\section*{Released-node estimator: the single-rate assumption behind the optimal release time}

\subsection*{Problem}

In a released-node calculation, $M$ walkers move for an imaginary time $\tau$ with a positive guide function and may cross the nodes of the trial function.

\begin{enumerate}
\item[(a)] Derive the energy estimator, its bias and its standard error.
\item[(b)] Assume that a single excited level carries the bias. Find the optimal release time and the smallest total error, and mark where the assumption enters.
\item[(c)] Admit a second level. Derive the first corrections to the release time, to the error and to the exponent with which the error falls with $M$.
\item[(d)] Set up a model of all-electron H$_2$O and find its Bose--Fermi gap.
\item[(e)] Evaluate the corrections for this model.
\end{enumerate}

\subsection*{Conventions}

Hartree atomic units are used: energies are in $E_h$, lengths in bohr and imaginary times in $E_h^{-1}$. The nuclei are fixed, $R$ collects the electron coordinates, and $H=-\frac12\nabla^2+V(R)$. Each electron has a fixed spin label, and ``antisymmetric'' means odd under the exchange of two electrons of equal spin. The antisymmetric eigenstates $|n\rangle$ are real and normalised, and their energies $E_0<E_1\le E_2\le\dots$ are treated as discrete. The lowest state with no symmetry imposed is the nodeless Bose ground state, of energy $E_B$. The Bose--Fermi gap is $\Delta=E_0-E_B>0$.

Three real functions define the walk. The trial function $\Psi_T$ is antisymmetric. The starting function $\Phi_0$ is antisymmetric and has the sign of $\Psi_T$ everywhere; it may be the fixed-node ground state or $\Psi_T$ itself. Both overlap with $|0\rangle$. The guide $\Psi_G$ is symmetric and strictly positive.

\subsection*{Solution (a): estimator, bias and noise}

Put $\Phi(\tau)=e^{-\tau(H-E_B)}\Phi_0$ and $f=\Psi_G\Phi$. Inserting $\Phi=f/\Psi_G$ into $-\partial_\tau\Phi=(H-E_B)\Phi$ gives
\begin{equation}
\partial_\tau f=\tfrac12\nabla^2f-\nabla\cdot(f\,\nabla\ln\Psi_G)-(E_G-E_B)f,
\qquad E_G=\frac{H\Psi_G}{\Psi_G}.
\label{eq:walk}
\end{equation}
The first two terms describe diffusion with the drift $\nabla\ln\Psi_G$, which puts no barrier at the nodes of $\Psi_T$. The last term is carried by the path weight $w=\exp[-\int_0^\tau(E_G-E_B)\,d\tau']$.

Draw the starting point $R_0$ from the density $\Psi_G|\Phi_0|/C$, with $C=\int\Psi_G|\Phi_0|\,dR$, and let the walker keep the sign of $\Psi_T(R_0)$. Equation \eqref{eq:walk} is linear, so the walker average, written with a bar, of any function $F$ at the end point $R_\tau$ obeys
\begin{equation}
\overline{\mathrm{sgn}\,\Psi_T(R_0)\,w\,F(R_\tau)}=\frac1C\int F(R)\,f(R,\tau)\,dR .
\label{eq:avg}
\end{equation}
Define the node-crossing parity $s$ and, at the end point, the reweighting factor $W$ and the local energy $E_L$ of the trial function:
\begin{equation}
s=\mathrm{sgn}\,\Psi_T(R_0)\;\mathrm{sgn}\,\Psi_T(R_\tau),\qquad
W=\frac{|\Psi_T|}{\Psi_G},\qquad E_L=\frac{H\Psi_T}{\Psi_T}.
\end{equation}
The choices $F=\Psi_T/\Psi_G$ and $F=H\Psi_T/\Psi_G$ in \eqref{eq:avg} give $\overline{swW}=\langle\Psi_T|\Phi\rangle/C$ and, since $H$ is Hermitian, $\overline{swWE_L}=\langle\Psi_T|H|\Phi\rangle/C$. The released-node estimator and its limit for $M\to\infty$ are therefore
\begin{equation}
\hat E(\tau)=\frac{\sum_{i=1}^M s_iw_iW_iE_{L,i}}{\sum_{i=1}^M s_iw_iW_i}
\;\longrightarrow\;
E(\tau)=\frac{\langle\Psi_T|He^{-\tau H}|\Phi_0\rangle}{\langle\Psi_T|e^{-\tau H}|\Phi_0\rangle}.
\label{eq:est}
\end{equation}
The reference energy $E_B$ multiplies all weights by a common factor and cancels in the ratio.

Introduce $c_n=\langle\Psi_T|n\rangle\langle n|\Phi_0\rangle$, the relative weights $p_n=c_n/c_0$ and the gaps $g_n=E_n-E_0$. Expansion of \eqref{eq:est} in eigenstates gives the bias
\begin{equation}
b(\tau)=E(\tau)-E_0=\frac{1}{D(\tau)}\sum_{n\ge1}p_ng_ne^{-g_n\tau},
\qquad D(\tau)=1+\sum_{n\ge1}p_ne^{-g_n\tau},
\label{eq:bias}
\end{equation}
and the mean signed weight $\overline{swW}=(c_0/C)\,e^{-\Delta\tau}D(\tau)$.

Three premises fix the noise and are kept throughout.

\begin{enumerate}
\item[P1.] The walkers are independent and have no time-step error, and $M$ is large enough for \eqref{eq:est} to be linearised in the fluctuations of its two sums.
\item[P2.] The second moment $\overline{w^2W^2(E_L-E(\tau))^2}$ is independent of $\tau$. It is written $(\sigma c_0/C)^2$, which defines the energy $\sigma$.
\item[P3.] The excited weights are small, $\sum_{n\ge1}|p_n|\ll1$, and $D$ is replaced by 1.
\end{enumerate}

By P1, the deviation $\hat E-E(\tau)$ is the sample mean of $swW(E_L-E(\tau))$ divided by $\overline{swW}$. This quantity has zero mean, and $s^2=1$ removes the sign from its square. With P2 its variance is
\begin{equation}
\nu^2=\frac{\overline{w^2W^2(E_L-E(\tau))^2}}{M\,\bigl(\overline{swW}\bigr)^2}
=\frac{\sigma^2e^{2\Delta\tau}}{M\,D^2}.
\label{eq:noise}
\end{equation}
The total error $\varepsilon$ is defined by adding bias and standard error in quadrature. With P3 and the amplitudes $A_n=p_ng_n$,
\begin{equation}
\varepsilon^2(\tau)=b^2+\nu^2
=\Bigl(\sum_{n\ge1}A_ne^{-g_n\tau}\Bigr)^2+\frac{\sigma^2}{M}\,e^{2\Delta\tau}.
\label{eq:total}
\end{equation}

\subsection*{Solution (b): the single-rate result}

For a bias of any shape, define the instantaneous decay rate $g_{\rm eff}=-b'/b$, where the prime means $d/d\tau$. Since $(\nu^2)'=2\Delta\nu^2$, the total error is stationary when
\begin{equation}
g_{\rm eff}\,b^2=\Delta\,\nu^2 .
\label{eq:balance}
\end{equation}
The assumption under examination is the following.

\begin{enumerate}
\item[P4.] One level carries the whole bias: $b=Ae^{-g\tau}$, with $A=A_1>0$ and $g=g_1$.
\end{enumerate}

Under P4, condition \eqref{eq:balance} reads $gA^2e^{-2g\tau}=\Delta\sigma^2e^{2\Delta\tau}/M$, with the solution
\begin{equation}
\tau_0=\frac{\ln(M/M_0)}{2(g+\Delta)},\qquad M_0=\frac{\Delta\sigma^2}{gA^2}.
\label{eq:tau0}
\end{equation}
This is the minimum, because $\varepsilon^2$ is a sum of exponentials with positive coefficients and hence strictly convex. It lies at positive time for $M>M_0$, which is supposed from here on. At the minimum $\nu^2=(g/\Delta)b^2$, so that
\begin{equation}
\varepsilon_0=A\sqrt{1+\frac g\Delta}\,\Bigl(\frac{M}{M_0}\Bigr)^{-\gamma_0},
\qquad \gamma_0=\frac{g}{2(g+\Delta)}.
\label{eq:eps0}
\end{equation}
For $\ln M\gg|\ln M_0|$ the release time reduces to $\ln M/[2(g+\Delta)]$.

P4 enters \eqref{eq:balance} in two places. It fixes the \emph{value} of the bias, and it fixes the \emph{slope} through $g_{\rm eff}=g$. A further level contributes to the value in proportion to its amplitude, but to the slope in proportion to its amplitude times its gap. A level with a large gap can thus be a small part of the bias and still a large part of its slope.

\subsection*{Solution (c): a second level}

Replace P4 by $b=Ae^{-g\tau}+A_2e^{-g_2\tau}$ with $g_2>g$. Take $A_2>0$; for $\Phi_0=\Psi_T$ no amplitude can be negative, since each $c_n$ is then a square. With
\begin{equation}
\kappa=\frac{g_2}{g},\qquad r(\tau)=\frac{A_2}{A}\,e^{-(g_2-g)\tau},\qquad
\lambda=\frac{g_2-g}{2(g+\Delta)},
\end{equation}
the bias and its decay rate are
\begin{equation}
b=Ae^{-g\tau}(1+r),\qquad g_{\rm eff}=g\,\frac{1+\kappa r}{1+r}.
\label{eq:geff}
\end{equation}
The expansion parameter is the ratio of the two terms at the uncorrected optimum,
\begin{equation}
r_0=r(\tau_0)=\frac{A_2}{A}\Bigl(\frac{M}{M_0}\Bigr)^{-\lambda}.
\label{eq:r0}
\end{equation}
It tends to zero as $M\to\infty$, at a rate set by $\lambda$.

\paragraph{Release time.}
Call the new optimum $\tau_*$ and put $x=2(g+\Delta)(\tau_*-\tau_0)$. Insert \eqref{eq:geff} into \eqref{eq:balance} and divide by the same condition under P4. The result is $e^x=(1+r_*)(1+\kappa r_*)$, or
\begin{equation}
x=\ln(1+r_*)+\ln(1+\kappa r_*),\qquad r_*=r(\tau_*)=r_0e^{-\lambda x}.
\label{eq:x}
\end{equation}
The first logarithm comes from the value of the bias and the second from its slope. The left side increases with $x$, while the right side is positive and decreases, so there is a single root and it is positive.

To expand the root, use $r_*=r_0-\lambda(1+\kappa)r_0^2+O(r_0^3)$ and write the two logarithms as $(1+\kappa)r_*-\frac12(1+\kappa^2)r_*^2+O(r_*^3)$. Then
\begin{equation}
x=(1+\kappa)\,r_0-\Bigl[\lambda(1+\kappa)^2+\tfrac12(1+\kappa^2)\Bigr]r_0^2+O(r_0^3),
\label{eq:series}
\end{equation}
and the first correction to the release time is
\begin{equation}
\delta\tau=\frac{(1+\kappa)\,r_0}{2(g+\Delta)}.
\label{eq:dtau}
\end{equation}
From $r_*<r_0$ and $\ln(1+u)<u$ for $u>0$ it follows that $0<\tau_*-\tau_0<\delta\tau$. The second level lengthens the optimal release, and \eqref{eq:dtau} is an upper bound on the lengthening. The magnitude of the second term of \eqref{eq:series} relative to the first is
\begin{equation}
\eta=\Bigl[\lambda(1+\kappa)+\frac{1+\kappa^2}{2(1+\kappa)}\Bigr]r_0 .
\label{eq:eta}
\end{equation}
For large $\kappa$ this becomes $(\lambda+\frac12)\kappa r_0$. The expansion therefore requires small $\kappa r_0$, a stronger condition than small $r_0$.

\paragraph{Smallest error.}
At the unchanged time $\tau_0$ the second level multiplies the bias $b_0=Ae^{-g\tau_0}$ by $1+r_0$ and leaves the noise as it is. Since $b_0^2/\varepsilon_0^2=\Delta/(g+\Delta)$,
\begin{equation}
\varepsilon^2(\tau_0)=\varepsilon_0^2\Bigl[1+\frac{\Delta}{g+\Delta}\,(2r_0+r_0^2)\Bigr].
\label{eq:stay}
\end{equation}
Moving to $\tau_*$ lowers this by an amount of second order in $r_0$, because $\varepsilon^2$ is stationary there and the displacement is of first order. The first correction to the smallest error $\varepsilon_*=\varepsilon(\tau_*)$ is thus
\begin{equation}
\frac{\delta\varepsilon}{\varepsilon_0}=\frac{\Delta}{g+\Delta}\,r_0 .
\label{eq:deps}
\end{equation}
With \eqref{eq:eps0} and \eqref{eq:r0}, the single power law acquires a second term:
\begin{equation}
\varepsilon_*=A\sqrt{\frac{g+\Delta}{\Delta}}\Bigl(\frac{M}{M_0}\Bigr)^{-\frac{g}{2(g+\Delta)}}
+A_2\sqrt{\frac{\Delta}{g+\Delta}}\Bigl(\frac{M}{M_0}\Bigr)^{-\frac{g_2}{2(g+\Delta)}}
+O(\varepsilon_0r_0^2).
\label{eq:two}
\end{equation}
Both exponents have $g+\Delta$ in the denominator, because the slow level sets the time at which the fast one is sampled. Without expansion, \eqref{eq:balance} gives $\varepsilon_*^2=b^2(1+g_{\rm eff}/\Delta)$, so that
\begin{equation}
\frac{\varepsilon_*}{\varepsilon_0}=e^{-g(\tau_*-\tau_0)}\,(1+r_*)\sqrt{\frac{g_*+\Delta}{g+\Delta}},
\qquad g_*=g_{\rm eff}(\tau_*).
\label{eq:epsfull}
\end{equation}

\paragraph{Exponent.}
Define the local exponent $\gamma_*=-d\ln\varepsilon_*/d\ln M$. The dependence of $\tau_*$ on $M$ drops out of this derivative by stationarity, which leaves $d\varepsilon_*^2/d\ln M=-\nu^2$. With \eqref{eq:balance},
\begin{equation}
\gamma_*=\frac{\nu^2}{2(b^2+\nu^2)}=\frac{g_*}{2(g_*+\Delta)}.
\label{eq:gamma}
\end{equation}
The exponent keeps the form it has in \eqref{eq:eps0}, with the gap replaced by the instantaneous rate at the optimum. Equation \eqref{eq:geff} gives $g_*=g[1+(\kappa-1)r_0]+O(r_0^2)$, and hence the first correction
\begin{equation}
\frac{\delta\gamma}{\gamma_0}=\frac{\Delta}{g+\Delta}\,(\kappa-1)\,r_0 .
\label{eq:dgamma}
\end{equation}
The same result follows by differentiating \eqref{eq:deps} with respect to $\ln M$, since $\lambda/\gamma_0=\kappa-1$. The relative correction to the exponent is $\kappa-1$ times that to the error.

\subsection*{Solution (d): a model of all-electron water}

The model has $N=10$ electrons, an oxygen nucleus of charge $Z=8$ and two protons. Its assumed distances are $d=1.8$ bohr for O--H and $d_{HH}=2.9$ bohr for H--H, and its assumed fermion ground-state energy is $E_0=-76\,E_h$. All numbers below belong to this model and its assumed parameters.

To bound $E_B$, put all electrons into the orbital $(\zeta^3/\pi)^{1/2}e^{-\zeta\rho}$, where $\rho$ is the distance from the oxygen nucleus. Each electron has kinetic energy $\zeta^2/2$ and potential energy $-Z\zeta$ in the field of that nucleus. By Gauss's law, the orbital density produces at distance $\rho$ a potential of magnitude
\begin{equation}
U(\rho)=\frac{1-(1+\zeta\rho)\,e^{-2\zeta\rho}}{\rho}.
\end{equation}
Each electron--proton pair therefore contributes $-U(d)$. The average of $U$ over the orbital density is $5\zeta/8$, the repulsion of one electron pair. Adding the nuclear repulsion gives
\begin{equation}
E_{\rm var}=\frac{N\zeta^2}{2}-NZ\zeta+\frac{5}{16}N(N-1)\zeta-2NU(d)+\frac{2Z}{d}+\frac{1}{d_{HH}}.
\end{equation}
The first three terms are smallest at $\zeta=Z-5(N-1)/16=5.188$, where $E_{\rm var}=-136.4\,E_h$. The Rayleigh--Ritz principle gives $E_B\le E_{\rm var}$, so $\Delta\ge E_0-E_{\rm var}$. The model adopts this lower bound as its gap:
\begin{equation}
\Delta=60.4\,E_h .
\end{equation}

The bias is assigned to two discrete levels. The slow one stands for the valence scale, with an assumed gap $g=1\,E_h$ and an assumed amplitude $A=0.01\,E_h$. The fast one stands for the oxygen core. Its gap is assumed equal to the $1s$ binding energy at a bare nucleus of charge $Z$, $g_2=Z^2/2=32\,E_h$, and its assumed amplitude is $A_2=0.005\,E_h$. The assumed noise scale is $\sigma=2\,E_h$. The excited weights then sum to $p_1+p_2=0.0102$, in keeping with P3, and
\begin{equation}
\kappa=32,\qquad \lambda=0.252,\qquad M_0=2.42 \times 10^{6},\qquad \gamma_0=0.00814.
\end{equation}

\subsection*{Solution (e): size of the correction}

Take $M=10^{12}$ walkers. The single-rate formulas \eqref{eq:tau0} and \eqref{eq:eps0} give
\begin{equation}
\tau_0=0.105\,E_h^{-1},\qquad \varepsilon_0=0.00907\,E_h .
\end{equation}
Omitting $M_0$ would give $0.225\,E_h^{-1}$, more than twice $\tau_0$, so the constant is kept. At $\tau_0$ the fast term of the bias is the fraction $r_0=0.0191$ of the slow term, while the ratio of their slopes is $\kappa r_0=0.612$. The first corrections \eqref{eq:dtau}, \eqref{eq:deps} and \eqref{eq:dgamma} are
\begin{equation}
\frac{\delta\tau}{\tau_0}=4.88\,\%,\qquad
\frac{\delta\varepsilon}{\varepsilon_0}=1.88\,\%,\qquad
\frac{\delta\gamma}{\gamma_0}=58.3\,\% .
\end{equation}

Equation \eqref{eq:eta} gives $\eta=0.456$, so the second-order term in the time shift is more than a third of the first. Solving \eqref{eq:x} numerically gives $x=0.453$ and $g_*=1.52\,E_h$. Equations \eqref{eq:epsfull} and \eqref{eq:gamma} then yield the full two-level values
\begin{equation}
\tau_*=0.109\,E_h^{-1},\qquad \varepsilon_*=0.00923\,E_h,\qquad \gamma_*=0.0123.
\end{equation}
By \eqref{eq:stay}, stopping at $\tau_0$ instead of $\tau_*$ raises the error above $\varepsilon_*$ by $0.12\,\%$.

The table lists the relative changes in percent, to first order and from the full solution of \eqref{eq:x}, with $\tau_0$ in $E_h^{-1}$.

\begin{center}
\begin{tabular}{ccc|cc|cc|cc}
 & & & \multicolumn{2}{c|}{time} & \multicolumn{2}{c|}{error} & \multicolumn{2}{c}{exponent}\\
$\log_{10}M$ & $\tau_0$ & $\kappa r_0$ & first & full & first & full & first & full\\
\hline
$9$ & $0.0490$ & $3.50$ & $59.9$ & $22.1$ & $10.8$ & $8.59$ & $333$ & $213$\\
$12$ & $0.105$ & $0.612$ & $4.88$ & $3.50$ & $1.88$ & $1.76$ & $58.3$ & $50.7$\\
$18$ & $0.218$ & $0.0187$ & $0.0723$ & $0.0713$ & $0.0576$ & $0.0575$ & $1.79$ & $1.78$
\end{tabular}
\end{center}

In the first row $\kappa r_0>1$, and the first-order time shift is more than twice the full one. In the last row each first-order value agrees with the full one to within one part in fifty. By \eqref{eq:r0}, the two levels have equal slopes at $\tau_0$ when
\begin{equation}
M=M_0\Bigl(\frac{\kappa A_2}{A}\Bigr)^{1/\lambda}=1.4 \times 10^{11},
\end{equation}
and the correction \eqref{eq:dgamma} to the exponent falls below one tenth for $M>1.1 \times 10^{15}$.

The effect of P3 on the comparison follows from restoring $D$ in \eqref{eq:bias} and \eqref{eq:noise} and minimising again, for one level and for two. At $M=10^{12}$ the second level then lengthens the release by $3.53\,\%$ and raises the error by $1.76\,\%$, against $3.50\,\%$ and $1.76\,\%$ with $D=1$.

The effect of adopting the lower bound for $\Delta$ follows from \eqref{eq:tau0}. With the other parameters fixed and $M>M_0$, a larger gap raises both $M_0$ and $g+\Delta$ and so shortens $\tau_0$. Both $r_0$ and $\Delta/(g+\Delta)$ then grow. The first-order corrections to the error and to the exponent quoted above are therefore lower bounds for any larger gap.

Solving \eqref{eq:x} at each $M$ extends the table's comparison of first-order and full corrections to the whole range from $10^{9}$ to $10^{18}$ walkers, plotted here with $D=1$, $\Delta=60.4\,E_h$, $g=1\,E_h$, $g_2=32\,E_h$ and the model's assumed amplitudes and noise scale. The second level changes the exponent most and the error least, and all three changes fall as $M$ grows. The first-order values lie above the full ones, markedly so for the release time and the exponent to the left of the line $\kappa r_0=1$, and merge with them as $\kappa r_0\to0$.

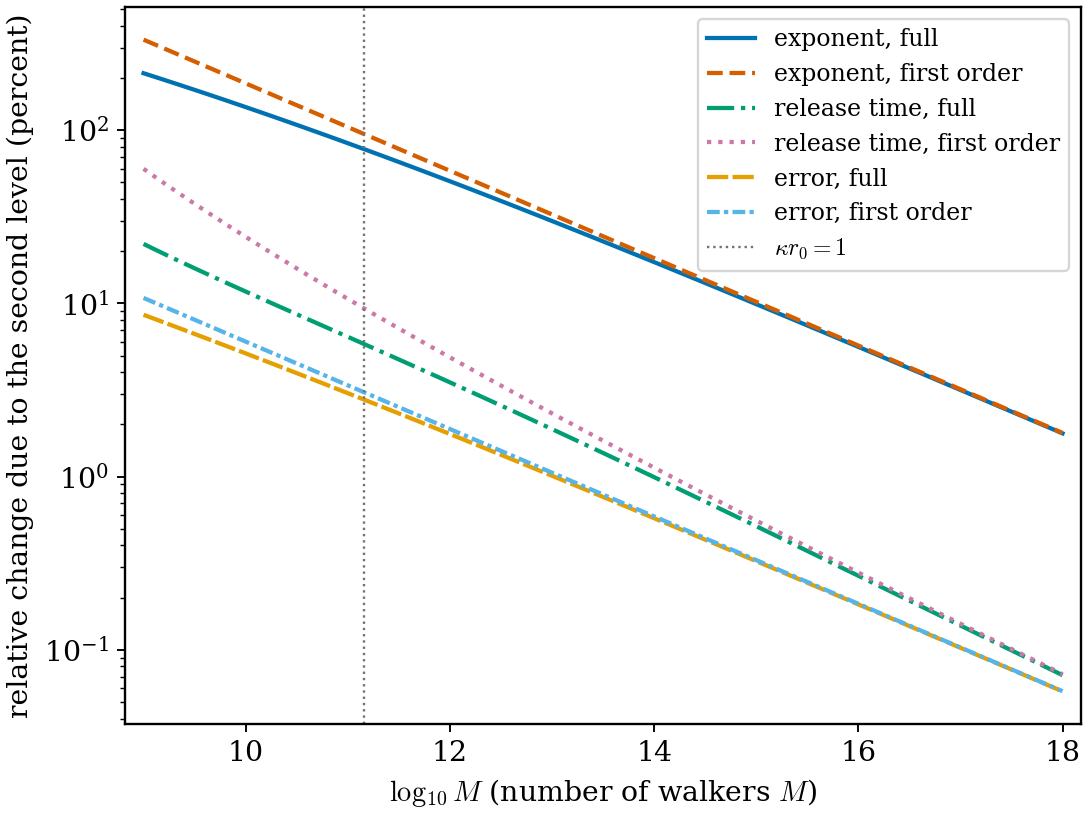

\paragraph{Answer.}
Under P1--P3, a second level changes the smallest error by a relative amount $r_0\Delta/(g+\Delta)$ to first order, and the exponent by $\kappa-1$ times as much. In the water model at $M=10^{12}$, the full two-level solution lengthens the release by $3.5\,\%$, raises the error by $1.8\,\%$ and raises the local exponent by $51\,\%$. The law $\varepsilon\propto M^{-g/[2(g+\Delta)]}$ is recovered as $\kappa r_0\to0$.